# Pull-in angle and voltage of a torsional micromirror

## Statement

A rigid conducting mirror turns about a fixed axis against a torsion spring of stiffness $k$ (torque per radian). At rest it lies parallel to a flat electrode, a distance $d$ below it. The electrode starts directly beneath the axis, extends a width $a$ to one side of it and has a length $b$ along it. A voltage $V$ is applied between electrode and mirror.

Under the premises listed below, a slowly rising voltage tilts the mirror through stable equilibria up to the **pull-in angle** $\theta_p$, reached at the **pull-in voltage** $V_p$:

$$\theta_p=u_p\,\frac{d}{a},\qquad V_p^2=\Lambda_p\,\frac{k\,d^3}{\varepsilon_0\,b\,a^3}. \tag{1}$$

Here $\varepsilon_0$ is the vacuum permittivity. The number $u_p$ is the single root in $0<u<1$ of

$$3\left[\frac{u}{1-u}+\ln(1-u)\right]=\frac{u^2}{(1-u)^2}, \tag{2}$$

and

$$\Lambda_p=6\,u_p\,(1-u_p)^2. \tag{3}$$

Their values are $u_p$ = 0.4404 and $\Lambda_p$ = 0.8274. For $V>V_p$ the spring cannot balance the electric torque at any angle of the travel, and the mirror turns until it meets a mechanical stop. The pull-in angle is independent of $k$ and $b$.

## Premises and conventions

SI units are used, and angles in formulas are in radians. The tilt $\theta$ is positive when the mirror approaches the electrode. The coordinate $x$ runs along the electrode from $x=0$ beneath the axis to $x=a$ at the outer edge.

1. **Mechanics.** The mirror is rigid. Its axis lies in its lower face and does not move, so $\theta$ is the single degree of freedom. The spring exerts the torque $-k\theta$. The spring, the electric field and the stop of premise 6 are the sources of static torque.
2. **Conductors.** Mirror and electrode are equipotentials separated by vacuum. An ideal source holds their electrostatic potential difference at $V\ge0$.
3. **Field.** The mirror covers the electrode, and the field over the electrode is that of two conducting planes meeting at the angle $\theta$. Edge fields, and any other capacitance that changes with $\theta$, are omitted.
4. **Small angles.** Results are taken to leading order in $\delta=d/a$ at fixed $u=a\theta/d$. In this limit $u$ is the fraction of the gap that has closed at the outer edge of the electrode.
5. **Slow drive.** The voltage starts from zero and changes slowly, and damping removes kinetic energy. The mirror therefore stays in a local minimum of its potential energy as long as that minimum exists.
6. **Stop.** An insulating stop ends the travel at $\theta_s=u_s d/a$, with $u_p<u_s<1$. It does not alter the field and exerts no adhesion.

## Proof

### Step 1. Capacitance of the tilted mirror

For $\theta>0$ the planes of mirror and electrode meet in a line parallel to the axis, at $x=L=d/\tan\theta$. Take polar coordinates $(r,\psi)$ about this line, with $\psi=0$ on the electrode and $\psi=\theta$ on the mirror. The potential

$$\Phi=V\left(1-\frac{\psi}{\theta}\right)$$

satisfies Laplace's equation and equals $V$ on the electrode and zero on the mirror. Its field has the magnitude $E=V/(r\theta)$, so by Gauss's law the electrode carries the surface charge density $\varepsilon_0V/(r\theta)$.

The electrode occupies $L-a\le r\le L$. Integrating the charge density over it and dividing by $V$ gives

$$C(\theta)=\frac{\varepsilon_0 b}{\theta}\int_{L-a}^{L}\frac{dr}{r}=-\frac{\varepsilon_0 b}{\theta}\,\ln\!\left(1-\frac{a}{d}\tan\theta\right). \tag{4}$$

Since $\theta=\delta u$, the argument of the logarithm contains $\tan(\delta u)/\delta=u+\delta^2u^3/3+\dots$, which premise 4 replaces by $u$. With $C_0=\varepsilon_0ab/d$, the capacitance becomes

$$C=C_0\,c(u),\qquad c(u)=-\frac{\ln(1-u)}{u}=\int_0^1\frac{ds}{1-us}. \tag{5}$$

In the integral $s=x/a$, and each strip of the electrode contributes as a parallel-plate capacitor of gap $d-x\theta=d(1-us)$. The integral also covers $u=0$, where $c=1$.

For $0\le u<1$ the integrand is smooth, so it may be differentiated under the integral sign:

$$c^{(n)}(u)=n!\int_0^1\frac{s^n\,ds}{(1-us)^{n+1}}>0. \tag{6}$$

Thus every derivative of $c$ is positive, and $c'(0)=1/2$. Primes denote derivatives with respect to $u$. Differentiating the closed form in (5) gives

$$c'(u)=\frac{g(u)}{u^2},\qquad g(u)=\frac{u}{1-u}+\ln(1-u), \tag{7}$$

and the derivative of $g$ is

$$g'(u)=\frac{1}{(1-u)^2}-\frac{1}{1-u}=\frac{u}{(1-u)^2}. \tag{8}$$

### Step 2. Electric torque

Let the mirror turn through $d\theta$ at fixed voltage. The source delivers the charge $V\,dC$ and does the work $V^2dC$. The field energy $CV^2/2$ rises by $V^2dC/2$. By conservation of energy the remainder, $V^2dC/2$, is the work $M\,d\theta$ done on the mirror by the electric torque $M$. With $du/d\theta=a/d$,

$$M=\frac{V^2}{2}\frac{dC}{d\theta}=\frac{\varepsilon_0\,b\,a^2V^2}{2d^2}\,c'(u). \tag{9}$$

The electrostatic pressure $\varepsilon_0E^2/2$ gives the same torque. Under premise 4 the field is $E=V/(d-x\theta)$ and the lever arm is $x$, so

$$M=\frac{\varepsilon_0bV^2}{2}\int_0^a\frac{x\,dx}{(d-x\theta)^2},$$

which is (9) with $c'$ taken from (6). The torque is positive for $V>0$, so a mirror starting from $\theta=0$ moves into the range $u>0$.

### Step 3. Potential energy and equilibrium

On a mirror clear of the stop, the net torque $M-k\theta$ equals $-dU/d\theta$, where

$$U=\tfrac12k\theta^2-\tfrac12CV^2$$

is the potential energy of spring, field and source together. Inserting $\theta=ud/a$ and (5) gives

$$U=k\,\frac{d^2}{a^2}\,\varphi(u),\qquad \varphi(u)=\tfrac12u^2-\tfrac12\Lambda\,c(u),\qquad \Lambda=\frac{\varepsilon_0\,b\,a^3V^2}{k\,d^3}. \tag{10}$$

The dimensions, the stiffness and the voltage enter the shape of the potential through the single number $\Lambda$. The slope of the potential is

$$\varphi'(u)=u-\tfrac12\Lambda\,c'(u)=\tfrac12c'(u)\,\bigl[F(u)-\Lambda\bigr], \tag{11}$$

where

$$F(u)=\frac{2u}{c'(u)}=\frac{2u^3}{g(u)}. \tag{12}$$

Because $c'>0$, a mirror clear of the stop is in equilibrium if and only if $F(u)=\Lambda$. The net torque increases the tilt where $F<\Lambda$ and decreases it where $F>\Lambda$.

### Step 4. The function $F$ has a single maximum

At $u=0$ the function $F$ vanishes, since $c'(0)=1/2$. It also tends to zero as $u\to1$, because $u/(1-u)$ outgrows the logarithm and $g\to\infty$. Between these ends it is positive, and its derivative is

$$F'(u)=\frac{2N(u)}{c'(u)^2},\qquad N(u)=c'(u)-u\,c''(u). \tag{13}$$

From (7), $c''=g'/u^2-2g/u^3$. Together with (8) this gives

$$N(u)=\frac{3g(u)}{u^2}-\frac{1}{(1-u)^2}. \tag{14}$$

Three facts fix the sign of $N$:

- At the start of the travel, $N(0)=c'(0)=1/2$.
- By (13), $N'=-u\,c'''$, which is negative for $0<u<1$ by (6). Hence $N$ decreases strictly.
- By (14), $(1-u)^2N\to-1$ as $u\to1$, so $N\to-\infty$.

The continuous function $N$ therefore has one zero $u_p$ in $0<u<1$ and no other. The function $F$ rises strictly on $0<u<u_p$, falls strictly on $u_p<u<1$, and has the maximum value $\Lambda_p=F(u_p)$.

### Step 5. Stability

Equation (11) and the shape of $F$ leave three cases for $V>0$.

**Below the threshold, $\Lambda<\Lambda_p$.** The equation $F=\Lambda$ has two roots, $u_-<u_p<u_+$. At $u_-$ the slope $\varphi'$ changes from negative to positive, so this root is a minimum of the energy and is stable. At $u_+$ it changes from positive to negative, so this root is a maximum and is unstable. The root $u_-$ grows continuously from zero with $\Lambda$, and by premise 5 the mirror follows it.

**At the threshold, $\Lambda=\Lambda_p$.** The two roots merge at $u_p$. The slope $\varphi'$ is negative on both sides, so the point is no longer a minimum, and a small increase of the tilt grows.

**Above the threshold, $\Lambda>\Lambda_p$.** Now $F<\Lambda$ throughout the travel. The net torque is positive at every angle and carries the mirror to the stop.

The stiffness against small rotations about an equilibrium clear of the stop is $k_{\rm eff}=d^2U/d\theta^2=k\varphi''$. Differentiating (11) gives $\varphi''=1-\Lambda c''/2$, and in equilibrium $\Lambda=2u/c'$. Hence

$$\frac{k_{\rm eff}}{k}=1-\frac{u\,c''}{c'}=\frac{N}{c'}=3-\frac{u^2}{(1-u)^2\,g(u)}. \tag{15}$$

This ratio is 1 at rest, positive for $u<u_p$ and zero at $u_p$. Pull-in is the point at which the electric torque equals the spring torque and also grows with angle at the same rate.

### Step 6. The pull-in values

Setting $N=0$ in (14) and multiplying by $u^2$ gives $3g=u^2/(1-u)^2$, which is equation (2). Its numerical solution is $u_p$ = 0.4404. At this root $g=u_p^2/[3(1-u_p)^2]$, and (12) becomes

$$\Lambda_p=\frac{2u_p^3}{g(u_p)}=6\,u_p\,(1-u_p)^2,$$

which is equation (3) and has the value 0.8274. The definitions $u=a\theta/d$ and $\Lambda=\varepsilon_0ba^3V^2/(kd^3)$ then give the two formulas (1). ∎

## Consequences

### Tilt at low voltage and near the threshold

For small $u$, equation (12) reduces to $F=4u$. To leading order in $V^2$ the tilt is therefore

$$\theta=\frac{\varepsilon_0\,b\,a^2V^2}{4k\,d^2}.$$

Near the threshold the tilt is set by the curvature of $F$ at its maximum. Differentiating (14) gives $N'=3g'/u^2-6g/u^3-2/(1-u)^3$. With (8) and the value of $g(u_p)$ from step 6,

$$N'(u_p)=\frac{1-3u_p}{u_p(1-u_p)^3},\qquad c'(u_p)=\frac{1}{3(1-u_p)^2}.$$

Since $N'<0$ by step 4, the first expression shows that $u_p>1/3$. Because $N(u_p)=0$, equation (13) yields

$$F''(u_p)=\frac{2N'(u_p)}{c'(u_p)^2}=-\frac{18\,(1-u_p)(3u_p-1)}{u_p}.$$

To second order, the equilibrium condition reads $\Lambda_p-\Lambda=\tfrac12|F''(u_p)|\,(u_p-u)^2$. Using $\Lambda/\Lambda_p=V^2/V_p^2$ and (3), the stable root obeys, to leading order as $V\to V_p$ from below,

$$1-\frac{\theta}{\theta_p}=A\,\sqrt{1-\frac{V^2}{V_p^2}},\qquad A=\sqrt{\frac{2(1-u_p)}{3(3u_p-1)}}, \tag{16}$$

with $A$ = 1.078. The slope $d\theta/dV$ thus diverges at pull-in, while the angle stays finite.

### Release from the stop

By (11), a mirror resting on the stop is pressed against it as long as $\Lambda>F(u_s)$. When $\Lambda$ falls below $F(u_s)$, the inequality $F>\Lambda$ holds all the way from $u_s$ down to $u_-$, and the mirror returns to the stable branch. The release voltage is therefore

$$V_r=V_p\,\sqrt{\frac{F(u_s)}{\Lambda_p}}. \tag{17}$$

Since $u_s>u_p$ and $F$ falls in that range, $V_r<V_p$. Between the two voltages the mirror has two stable positions, one on the branch $u_-$ and one on the stop, and the one it occupies depends on the preceding voltages.

## Numerical illustration: an aluminium projector pixel

Consider a model pixel with a gap $d$ = 1 µm. The assumed electrode dimensions are $a$ = 6 µm and $b$ = 12 µm, and the stop is assumed to lie at 8°. The mirror hangs on two equal aluminium hinges along the axis, each with an assumed length $\ell$ = 4 µm, width $w$ = 0.6 µm and thickness $t$ = 0.1 µm. The results below belong to this model.

Each hinge is assumed to be a linearly elastic single crystal with its edges along the cube axes and with cross-sections free to warp. Twisting such a bar produces the two shear strains that involve its long axis, and cubic symmetry gives both the modulus $C_{44}$. Saint-Venant's solution for a rectangular bar then applies with this shear modulus. The two hinges turn through the same angle, so their stiffnesses add:

$$k=\frac{2\,C_{44}\,J}{\ell},\qquad J=\frac{w\,t^3}{3}\left[1-\frac{192\,t}{\pi^5\,w}\sum_{n=1,3,5,\dots}\frac{1}{n^5}\tanh\frac{n\pi w}{2t}\right].$$

The compiled room-temperature value for aluminium is $C_{44}$ = 28.34 GPa (Blaschke). The torsion constant is $J$ = 1.79 × 10⁻⁴ µm⁴, and the stiffness is $k$ = 2.54 × 10⁻¹² N m per radian.

Equation (1) gives the pull-in angle $\theta_p$ = 0.0734 rad, or **4.21°**, and the pull-in voltage $V_p$ = **9.56 V**. At this point the gap at the outer edge of the electrode is 0.560 µm, and the spring and electric torques both have the magnitude 1.86 × 10⁻¹³ N m. The table follows the stable root of $F(u)=\Lambda$, with the stiffness from (15).

| $V$ (V) | $\Lambda$ | $u$ | $\theta$ (degrees) | $k_{\rm eff}/k$ |
|---|---|---|---|---|
| 4 | 0.145 | 0.0381 | 0.364 | 0.947 |
| 6 | 0.326 | 0.0927 | 0.885 | 0.865 |
| 8 | 0.579 | 0.192 | 1.83 | 0.689 |
| 9 | 0.733 | 0.285 | 2.72 | 0.484 |
| 9.56 | 0.827 | 0.440 | 4.21 | 0 |

The effect of premise 4 at this pixel's ratio $\delta$ = 0.167 follows from keeping $\tan\theta$ in (4), with edge fields still omitted. The torque balance is then $V^2=2k\theta/(dC/d\theta)$, and its maximum lies at 4.15° and 9.47 V. The small-angle value of $V_p$ exceeds this voltage by 0.95 %.

In the small-angle model the stop lies at $u_s$ = 0.838, between $u_p$ and 1 as premise 6 requires, and $F(u_s)$ = 0.352. On passing 9.56 V the mirror jumps from 4.21° to the stop at 8°, and by (17) it stays there until the voltage falls below $V_r$ = 6.23 V.

A single maximum, at $\theta_p$ and $V_p$, divides the curve of equilibrium voltage against tilt, $V=V_p\sqrt{F(u)/\Lambda_p}$, into a rising stable branch and a falling unstable one, which meets the stop at $V_r$. The figure shows this curve for the model pixel, with $\delta$ = 0.167 and $k$ = 2.54 × 10⁻¹² N m per radian, together with the torque balance that keeps $\tan\theta$ in (4). The two nearly coincide on the stable branch and separate as the tilt grows beyond pull-in.

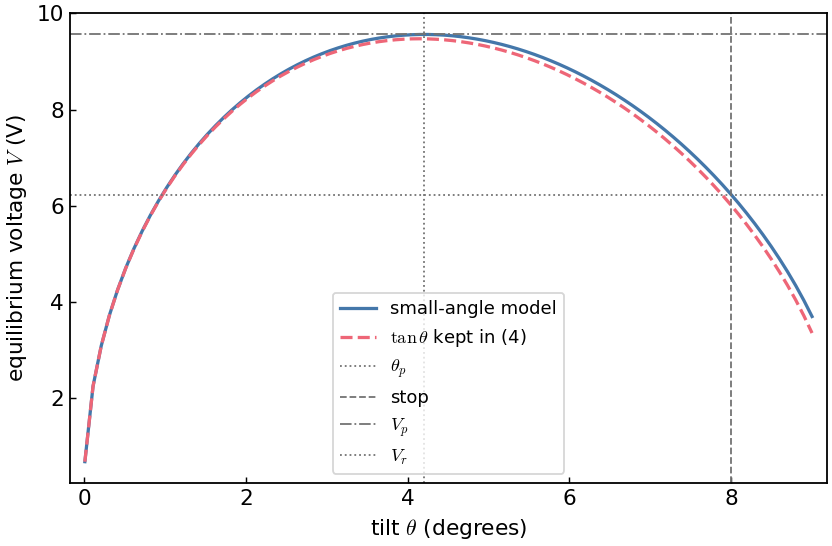

